# Choosing a step pattern that deposition will amplify

A crystal surface descends in atomic steps 10 nm apart. Lithography can give every step the same gentle wave, with a period of either 177.7 or 124.4 nm, but only at half the amplitude drawn in (a). Deposition must at least double it, within a budget of 30 atomic layers. Which period should be written, and does the budget suffice?

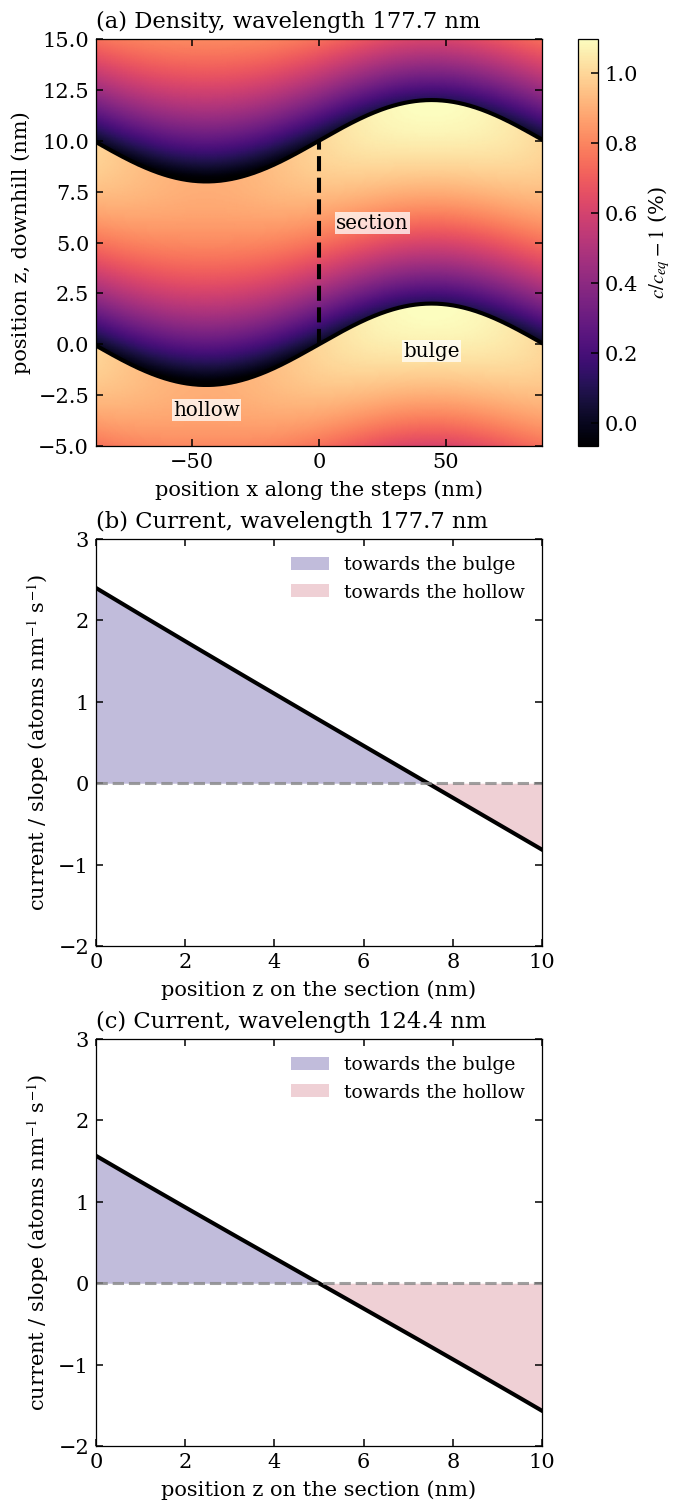

The maps and currents come from a linear diffusion model with round parameters, not those of a particular material. Atoms join a step only from its lower terrace, and no islands form.

Panels (b) and (c) show the current of atoms crossing the dashed section in (a), divided by the step's slope there. Blue area feeds the bulge; pink area drains it. Compare the two areas in (c): that period gains nothing. From (b) to (c) the line slides down almost rigidly, because the tighter bend raises the atom density in front of the bulge across the whole terrace and drives atoms away.

**Write 177.7 nm.** To find the growth rate, treat the areas in (b) as triangles and subtract pink from blue. The net is $K\approx 8$ atoms/s. With $\Omega=0.0625\ \mathrm{nm^2}$ of crystal per atom and wavenumber $q=2\pi/(177.7\ \mathrm{nm})$, the amplitude grows exponentially at the rate

$$
\omega=\Omega K q^2\approx 0.0625\times 8\times 0.00125\ \mathrm{s^{-1}}\approx 6\times10^{-4}\ \mathrm{s^{-1}}.
$$

Doubling takes $\ln 2/\omega\approx 1100$ s. At 0.02 layers per second, that is about 22 layers.

**Deposit the full 30 layers.** This takes 1500 s and multiplies the amplitude by about 2.5. The doubling is still met if $K$ falls to 5.9 atoms/s, a margin of about a quarter. Diffusion along the step edges, absent from the model, would have to be checked against that margin.